# Heating an electron gas to tame its exchange tail

In a uniform electron gas, exchange at wavevector $k$ is an integral over the one-spin density matrix $n_1(r)$, weighted by the Coulomb interaction $e^2/r$. Cutting the interaction off at a radius $R_c$ turns the exact Hartree-Fock self-energy $\Sigma$ into $\Sigma_c$. The figure shows the cold gas at $r_s=2$ bohr. What would change if its electrons were hot?

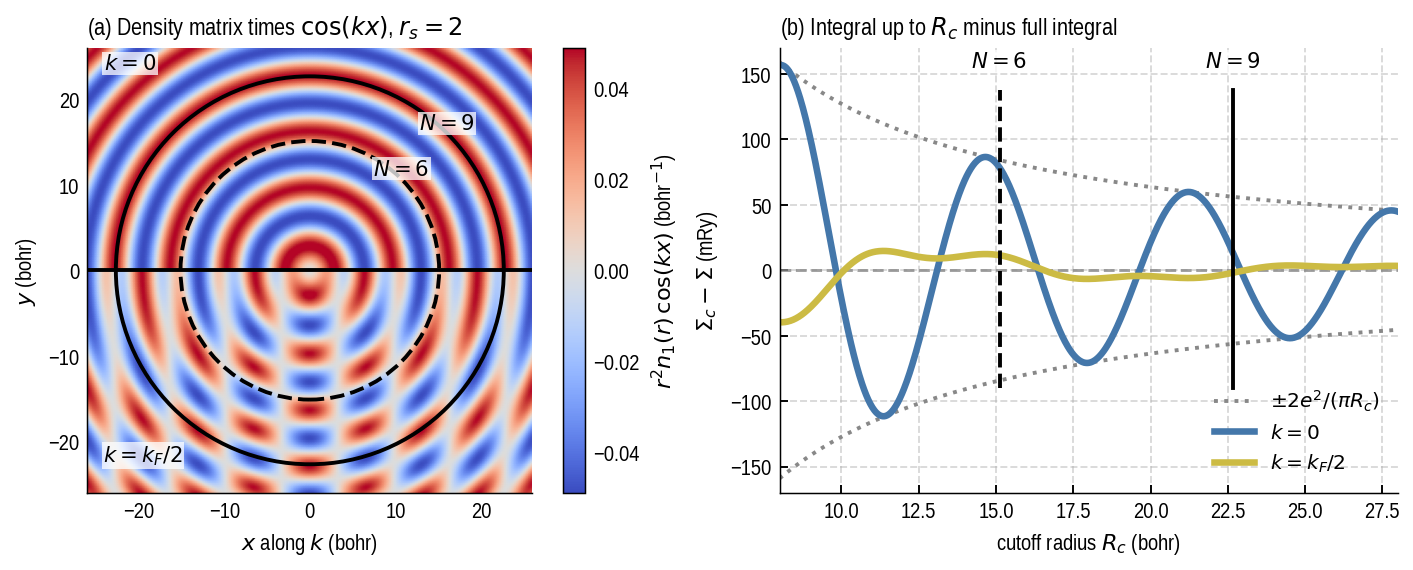

## What the cold gas does

Start in the upper half of (a). The factor $r^2$ accounts for the growing area of each shell, and with it included the rings keep their strength all the way out. Only the Coulomb factor $1/r$ weakens their contributions, so the blue curve in (b) swings inside an envelope proportional to $1/R_c$.

The lower half adds a finite $k$. Now red and blue alternate along a single circle, so much of each shell cancels before the radial integral is taken. The yellow curve shows the result.

The black lines mark the cutoffs belonging to $N\times N\times N$ meshes, though the curves contain truncation error alone. Compare where the two lines meet the blue curve: the improvement from $N=6$ to $N=9$ owes more to the phase of the oscillation than to the shrinking envelope.

## Prediction: the same gas at 9500 K

The rings come from the sharp step in occupation at the Fermi wavevector $k_F=0.96$ bohr$^{-1}$. Heating rounds that step. For free-electron energies $q^2$ (in Ry), fixed density and $k_BT\ll k_F^2$, averaging the oscillation over the rounded step multiplies the blue curve by approximately

$$D=\frac{R_c/\xi}{\sinh(R_c/\xi)},\qquad \xi=\frac{2k_F}{\pi k_BT}.$$

Here the error is measured from the full integral at the new temperature. At $k_BT=0.06$ Ry, about 9500 K, $\xi\approx10.2$ bohr. I predict three changes:

- **The rings fade outwards.** In (a), their colour should drop to roughly 70% of its present strength at the dashed circle and to half at the solid one. Their spacing should barely change.
- **The blue curve leaves its envelope.** Read the crests just before 15 and 28 bohr, then multiply them by 0.72 and 0.36. The outer one should end up near 16 mRy, and the ratio of outer to inner crest should be half what is drawn.
- **The zeros nearly stay put.** $N=9$ would still profit from its phase, but larger cutoffs would now gain from exponential damping as well.

The yellow curve should also lose its long-range oscillations, since they come from the same tail.

Room temperature would not do this. There $\xi$ is about 320 bohr, far beyond both panels, and the figure would look unchanged.